# Where a bow mismatch stops the bonding front

Two wafers of different curvature must bend to a common shape in order to bond. Adhesion pays for the bending, and the bonding front advances as long as the adhesion energy gained on a new ring of area exceeds the elastic energy needed to close that ring. We calculate this elastic cost as a function of the front radius and deduce where the front can come to rest.

## Premises and conventions

Wafer 1 lies above wafer 2. Both are discs of radius $b$ on a common axis, $r$ is the distance from that axis, and heights are counted upward. A prime denotes the derivative of a function of one variable.

1. **Material.** Wafer $i$ has uniform thickness $h_i$ and is linearly elastic and isotropic in its plane, with Young's modulus $E_i$. The two wafers have the same Poisson ratio $\nu$, with $-1<\nu<1$.
2. **Unstressed shape.** The free bonding faces are the paraboloids $z_i=k_ir^2/2$. The curvature mismatch $\Delta k=k_1-k_2$ is positive, so the wafers touch at the centre and the initial gap is $\Delta k\,r^2/2$. The initial gap at the rim, $\delta=\Delta k\,b^2/2$, is called the bow mismatch.
3. **Plate theory.** Each wafer is a linear Kirchhoff plate in plane stress, whose middle surface does not stretch. This presumes small slopes, deflections small compared with the thickness, and radial lengths large compared with the thickness.
4. **Contact.** The deformation is axisymmetric. The gap is closed on the disc $r\le a$, whose boundary is the bonding front. The faces do not interpenetrate, and the interface transmits no tangential traction.
5. **Adhesion.** Closing unit area releases the work of adhesion $W$, and reopening it costs the same amount. No force acts across the open gap. Unless stated otherwise, $W$ is uniform.
6. **Loading and motion.** The rims are free, and there is no external load, including weight and gas pressure. The wafers are in elastic equilibrium at each $a$, and the front moves quasi-statically in the direction that lowers the total energy.

By premise 3, both $a$ and $b-a$ are to be large compared with the thicknesses. Values quoted "at the centre" and "at the edge" are the limits $a\to0$ and $a\to b$ of the plate solution.

## Reduction of the pair to one plate

Let $w_i(r)$ be the elastic deflection of wafer $i$, measured from its unstressed shape. At height $\zeta$ above its middle surface the radial and hoop strains are $\varepsilon_r=-\zeta w_i''$ and $\varepsilon_\theta=-\zeta w_i'/r$. In plane stress the energy per unit volume is

$$
\frac{E_i}{2(1-\nu^2)}\left(\varepsilon_r^2+2\nu\,\varepsilon_r\varepsilon_\theta+\varepsilon_\theta^2\right).
$$

Integration of $\zeta^2$ through the thickness gives $h_i^3/12$. Integration over the area, with element $2\pi r\,dr$, then gives the bending energy $D_iQ[w_i]$, where

$$
D_i=\frac{E_ih_i^3}{12(1-\nu^2)},\qquad
Q[w]=\pi\int_0^b\left[w''^2+2\nu\,\frac{w''w'}{r}+\frac{w'^2}{r^2}\right]r\,dr. \tag{1}
$$

The bracket equals $\tfrac12(1+\nu)(w''+w'/r)^2+\tfrac12(1-\nu)(w''-w'/r)^2$. Hence $Q$ is non-negative, and it vanishes just when $w$ is constant. Because the Poisson ratios are equal, the same quadratic functional $Q$ serves for both wafers.

Introduce the relative deflection $u$ and the stiffness-weighted mean deflection $\bar w$:

$$
u=w_1-w_2,\qquad \bar w=\frac{D_1w_1+D_2w_2}{D_1+D_2}.
$$

Solving for the individual deflections gives

$$
w_1=\bar w+\frac{D_2}{D_1+D_2}\,u,\qquad w_2=\bar w-\frac{D_1}{D_1+D_2}\,u. \tag{2}
$$

Insert these into the total elastic energy $U=D_1Q[w_1]+D_2Q[w_2]$. The terms bilinear in $\bar w$ and $u$ carry the coefficients $+D_1D_2/(D_1+D_2)$ and $-D_1D_2/(D_1+D_2)$, and so cancel. What remains is

$$
U=(D_1+D_2)\,Q[\bar w]+D_s\,Q[u],\qquad D_s=\frac{D_1D_2}{D_1+D_2}. \tag{3}
$$

The gap between the faces,

$$
g(r)=\tfrac12\Delta k\,r^2+u(r), \tag{4}
$$

does not contain $\bar w$. The contact conditions therefore leave $\bar w$ free, and the energy is least when $\bar w$ is a constant, which we set to zero. The pair is thus equivalent to a single plate of rigidity $D_s$ and natural curvature $\Delta k$ that is being bonded to a rigid flat. The rigidities combine in series: $1/D_s=1/D_1+1/D_2$.

## The shape at a given front radius

The functional $Q$ depends on $u$ through the slope $\varphi=u'$, which we take as the unknown.

**The closed disc.** For $r\le a$ the condition $g=0$ fixes

$$
\varphi=-\Delta k\,r. \tag{5}
$$

By (2), both faces then have the uniform curvature $(D_1k_1+D_2k_2)/(D_1+D_2)$, which is independent of $a$. The radial displacements of the faces, of magnitude $h_i|w_i'|/2$, are also independent of $a$. Points that have been joined therefore do not slide over each other as the front moves on, and the solution is compatible with a bond that forbids such sliding.

**The open annulus.** For $a<r<b$ we minimise $Q$ without the condition $g\ge0$ and verify that condition afterwards. Change $\varphi$ by a small function $\eta(r)$. After one integration by parts, the first-order change in $Q$ is

$$
2\pi\Big[r\Big(\varphi'+\nu\frac{\varphi}{r}\Big)\eta\Big]_a^b
-2\pi\int_a^b\Big(\varphi''+\frac{\varphi'}{r}-\frac{\varphi}{r^2}\Big)\eta\,r\,dr. \tag{6}
$$

A jump in slope would make the bending energy infinite, so $\varphi$ is continuous at the front and $\eta(a)=0$. The height and the slope of the rim are both free, so $\eta$ is otherwise arbitrary. The vanishing of (6), together with continuity, requires

$$
\varphi''+\frac{\varphi'}{r}-\frac{\varphi}{r^2}=0,\qquad
\varphi'(b)+\nu\frac{\varphi(b)}{b}=0,\qquad
\varphi(a)=-\Delta k\,a. \tag{7}
$$

We define the radial bending moment per unit length as $M=D_s(\varphi'+\nu\varphi/r)$. By (2), wafer 1 carries $+M$ and wafer 2 carries $-M$. The second condition in (7) says that this moment vanishes at the rim.

A trial power $r^p$ solves the differential equation if $p^2=1$, so

$$
\varphi=Ar+\frac{B}{r}.
$$

The two boundary conditions become

$$
(1+\nu)A-(1-\nu)\frac{B}{b^2}=0,\qquad A+\frac{B}{a^2}=-\Delta k.
$$

Define the bonded area fraction $x$ and a positive material constant $\lambda$ by

$$
x=\frac{a^2}{b^2},\qquad \lambda=\frac{1-\nu}{1+\nu},\qquad\text{so that}\quad 1+\lambda=\frac{2}{1+\nu}.
$$

The first condition gives $A=\lambda B/b^2$. The second then reads $(1+\lambda x)B/a^2=-\Delta k$, whence

$$
A=-\Delta k\,\frac{\lambda x}{1+\lambda x},\qquad B=-\Delta k\,\frac{a^2}{1+\lambda x}. \tag{8}
$$

**The gap stays open.** From (4) and (8), the slope of the gap in the annulus is

$$
g'=(\Delta k+A)\,r+\frac{B}{r}=\frac{\Delta k}{1+\lambda x}\left(r-\frac{a^2}{r}\right). \tag{9}
$$

This is positive for $r>a$. Since $g(a)=0$, the gap is positive throughout the annulus. The stationary point of the non-negative quadratic functional $Q$ is its minimum, and this minimum satisfies the condition of no interpenetration, so it solves the contact problem. Integration of (9) gives the gap and its value at the rim:

$$
g(r)=\frac{\Delta k}{1+\lambda x}\left[\frac{r^2-a^2}{2}-a^2\ln\frac{r}{a}\right],\qquad
g(b)=\delta\,\frac{1-x+x\ln x}{1+\lambda x}. \tag{10}
$$

The rim gap tends to $\delta$ as $x\to0$ and to zero as $x\to1$.

## The stored energy

In the closed disc $\varphi'=\varphi/r=-\Delta k$, and the bracket in (1) equals $2(1+\nu)\Delta k^2$. The energy stored there is

$$
U_{\rm in}=\pi a^2(1+\nu)D_s\Delta k^2. \tag{11}
$$

In the annulus $\varphi'=A-B/r^2$ and $\varphi/r=A+B/r^2$. The terms in $AB$ cancel, and the bracket equals $2(1+\nu)A^2+2(1-\nu)B^2/r^4$. Integrating from $a$ to $b$,

$$
U_{\rm out}=\pi D_s\left[(1+\nu)A^2(b^2-a^2)+(1-\nu)B^2\left(\frac1{a^2}-\frac1{b^2}\right)\right].
$$

Now insert (8) and write $1-\nu=\lambda(1+\nu)$. The two terms in the bracket share the factor $(1+\nu)\Delta k^2a^2\lambda(1-x)/(1+\lambda x)^2$, which is multiplied by $\lambda x$ in the first and by 1 in the second. Their sum cancels one power of the denominator:

$$
U_{\rm out}=\pi a^2(1+\nu)D_s\Delta k^2\,\frac{\lambda(1-x)}{1+\lambda x}. \tag{12}
$$

When (11) and (12) are added, the numerator becomes $1+\lambda x+\lambda(1-x)=1+\lambda$. With $(1+\nu)(1+\lambda)=2$, the total is

$$
U(a)=\pi b^2G_0\,\frac{x}{1+\lambda x},\qquad G_0=2D_s\Delta k^2=\frac{8D_s\delta^2}{b^4}. \tag{13}
$$

## The elastic cost of advancing the front

The elastic cost $G$ is the increase of stored energy per unit of newly bonded area. The bonded area is $\pi a^2=\pi b^2x$, and the derivative of $x/(1+\lambda x)$ is $1/(1+\lambda x)^2$. Therefore

$$
\boxed{\,G(a)=\frac{dU}{d(\pi a^2)}=\frac{G_0}{(1+\lambda x)^2}
=\frac{2D_s(1+\nu)^2\,\Delta k^2}{\left[1+\nu+(1-\nu)\,a^2/b^2\right]^2}\,} \tag{14}
$$

The same quantity can be read from the shape at the front. The curvature $g''$ of the gap is zero inside the front, and by (9) it is $g''(a^+)=2\Delta k/(1+\lambda x)$ just outside. Since $\varphi$ is continuous, the bending moment jumps by $\Delta M=D_s\,g''(a^+)$, which is the couple per unit length that the bond must supply along the front. Comparison with (14) shows that

$$
G=\tfrac12D_s\,g''(a^+)^2=\frac{\Delta M^2}{2D_s}. \tag{15}
$$

The cost decreases as the front moves outward, because

$$
\frac{dG}{da}=-\frac{4\lambda\,a\,G_0}{b^2(1+\lambda x)^3}<0\qquad(0<a\le b). \tag{16}
$$

Its values at the centre and at the edge, and its average over the wafer area, are

$$
G(0)=G_0=2D_s\Delta k^2,\qquad
G_b=\tfrac12(1+\nu)^2D_s\Delta k^2,\qquad
\bar G=\frac{U(b)}{\pi b^2}=(1+\nu)D_s\Delta k^2. \tag{17}
$$

The ratio $G_b/G_0=(1+\nu)^2/4$ is fixed by the Poisson ratio, and $\bar G$ is the geometric mean of $G_0$ and $G_b$.

Equations (11) and (12) show where the decrease comes from. The closed disc costs the constant amount $\bar G$ per unit area. The annulus is bent by the slope imposed at its inner boundary, and its energy vanishes both at $a=0$ and at $a=b$. Near the centre the advancing front loads the annulus, which adds $(1-\nu)D_s\Delta k^2$ to the cost. Near the edge the annulus returns its energy, which lowers the cost by $\tfrac12(1-\nu^2)D_s\Delta k^2$.

## Where the front stops

The total energy, measured from the state of point contact, and its derivative are

$$
\Pi(a)=U(a)-\pi a^2W,\qquad \frac{d\Pi}{da}=2\pi a\,[G(a)-W]. \tag{18}
$$

By premise 6 the front advances where $G<W$ and recedes where $G>W$. At an interior radius where $G=W$, the second derivative is $d^2\Pi/da^2=2\pi a\,dG/da$, which is negative by (16). Every interior equilibrium is thus a maximum of the energy. **With uniform adhesion, a curvature mismatch gives the front no stable resting place between the centre and the edge.**

To classify the outcomes, let $\delta_0$ be the bow mismatch at which $G_0=W$, and $\delta_b$ the one at which $G_b=W$. From (13) and (17),

$$
\delta_0=b^2\sqrt{\frac{W}{8D_s}},\qquad \delta_b=\frac{2\,\delta_0}{1+\nu}, \tag{19}
$$

and $G_0/W=(\delta/\delta_0)^2$. There are three regimes.

**Small mismatch, $\delta<\delta_0$.** Here $G<W$ at every radius. The front leaves the centre and runs to the edge. Starting the bond is the hardest step: the condition $W>2D_s\Delta k^2$ for starting is also sufficient for finishing.

**Large mismatch, $\delta>\delta_b$.** Here $G>W$ at every radius. A bond of any size, made by pressing the wafers together, reopens to point contact when the load is removed.

**Intermediate mismatch, $\delta_0<\delta<\delta_b$.** Point contact and complete closure are both local minima of $\Pi$. The maximum between them lies where $G=W$, that is, where $1+\lambda x=\delta/\delta_0$. The critical radius is therefore

$$
a_c=b\,\sqrt{\frac{1+\nu}{1-\nu}\left(\frac{\delta}{\delta_0}-1\right)}. \tag{20}
$$

It grows from zero at $\delta=\delta_0$ to $b$ at $\delta=\delta_b$. Left to itself, the front stays at the centre. If a disc is closed by external means and then released, it reopens when its radius is less than $a_c$ and spreads to the edge when its radius is greater.

At the critical radius, (13) gives $U=\pi a_c^2W\delta/\delta_0$. Inserting this and (20) into (18) gives the height of the energy barrier:

$$
\Pi(a_c)=\pi a_c^2W\left(\frac{\delta}{\delta_0}-1\right)=\frac{\pi b^2W}{\lambda}\left(\frac{\delta}{\delta_0}-1\right)^2. \tag{21}
$$

The completely closed pair has the energy $\Pi(b)=\pi b^2(\bar G-W)$. This is negative when $\delta$ is less than

$$
\delta_m=\delta_0\sqrt{\frac{2}{1+\nu}}, \tag{22}
$$

the geometric mean of $\delta_0$ and $\delta_b$. For $\delta_0<\delta<\delta_m$, complete closure lowers the energy, yet the bond does not start by itself. For $\delta_m<\delta<\delta_b$, the closed pair is metastable.

**Adhesion that varies with radius.** If $W$ depends on $r$, the adhesion term in (18) becomes $-2\pi\int_0^aW(r)\,r\,dr$, and $d\Pi/da=2\pi a\,[G(a)-W(a)]$. A front that has started, with $W(0)>G_0$, comes to rest at the first radius where $W-G$ changes sign. There $W(a)=G(a)<G_0<W(0)$. Within the model, the arrest of a front that has started by itself at the centre therefore requires a work of adhesion lower than that at the centre.

## Numerical illustration

Take two silicon wafers of diameter 100 mm and thickness $h$ = 1 mm, both with (111) faces. The compiled elastic constants of silicon (Oses 2018) are $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa. Inversion of the cubic stiffness matrix gives the compliances

$$
S_{11}=\frac{C_{11}+C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})},\qquad
S_{12}=\frac{-C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})},\qquad
S_{44}=\frac1{C_{44}}.
$$

Put $S_0=S_{11}-S_{12}-S_{44}/2$. By Hooke's law for a cubic crystal, a unit tensile stress along the unit vector $\mathbf n$ produces the strain $S_{11}-S_0(1-\sum_j n_j^4)$ along $\mathbf n$ and the strain $S_{12}+S_0\sum_j n_j^2t_j^2$ along a perpendicular unit vector $\mathbf t$. Components refer to the cube axes.

In the (111) plane $\sum_j n_j=0$, which with $\sum_j n_j^2=1$ gives $\sum_j n_j^4=1/2$. For $\mathbf t$ in the same plane, $\mathbf n$, $\mathbf t$ and the plane normal form an orthonormal basis, so $n_j^2+t_j^2=2/3$ and $\sum_j n_j^2t_j^2=1/6$. Neither sum depends on the direction within the plane. Premise 1 thus holds, with

$$
\frac1E=S_{11}-\frac{S_0}{2},\qquad \frac{\nu}{E}=-\left(S_{12}+\frac{S_0}{6}\right).
$$

These give $E$ = 169 GPa, $\nu$ = 0.262 and $\lambda$ = 0.585. Each wafer has the rigidity 15.1 N m, so $D_s$ = 7.56 N m.

For the interface we assume a work of adhesion $W$ = 50 mJ/m². The thresholds and energies that depend on it belong to this model interface. Equations (19) and (22) give $\delta_0$ = 71.9 µm, $\delta_m$ = 90.5 µm and $\delta_b$ = 114 µm.

Let the bow mismatch be $\delta$ = 80 µm, which corresponds to $\Delta k$ = 0.0640 m⁻¹ and lies between $\delta_0$ and $\delta_m$. On complete closure each rim deflects by $\delta/2$, which is 0.040 of the thickness, in keeping with premise 3. By (17) the cost falls from $G_0$ = 61.9 mJ/m² at the centre to $G_b$ = 24.7 mJ/m² at the edge, and its area average is $\bar G$ = 39.1 mJ/m². Equations (10) and (14) give the following values in between.

| Front radius $a$ (mm) | Rim gap $g(b)$ (µm) | Cost $G$ (mJ/m²) | Motion of a released front |
|---|---|---|---|
| 10 | 65.0 | 59.1 | recedes |
| 20 | 40.0 | 51.8 | recedes |
| 30 | 18.0 | 42.3 | advances |
| 40 | 4.33 | 32.8 | advances |

Complete closure lowers the total energy by 85.8 µJ, but $G_0$ exceeds $W$, so the mismatch stops the front at the centre. By (20) and (21), the critical radius is $a_c$ = 22.0 mm, or 22 wafer thicknesses, and the barrier is 8.56 µJ. Once a disc larger than this has been pressed shut, the front runs to the edge unaided.

How would the same pair behave with a smaller or a larger bow mismatch? The plot compares the cost $G(a)$ from (14) with the fixed adhesion $W$ = 50 mJ/m² for one mismatch in each regime: at 60 µm the cost lies below $W$ everywhere and the front runs to the edge, while at 120 µm it lies above $W$ everywhere and any bond reopens. At 80 µm the curve falls through $W$ at $a_c$ = 22.0 mm, so a front released on either side of this radius moves away from it.

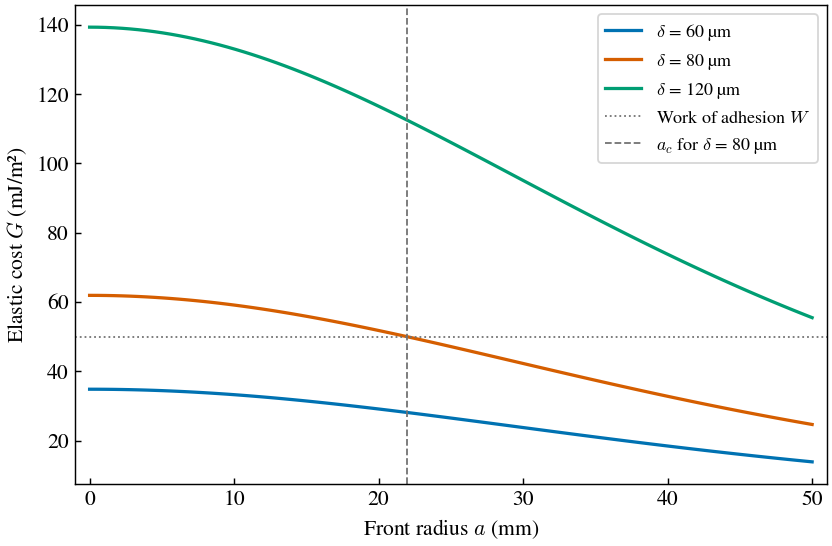

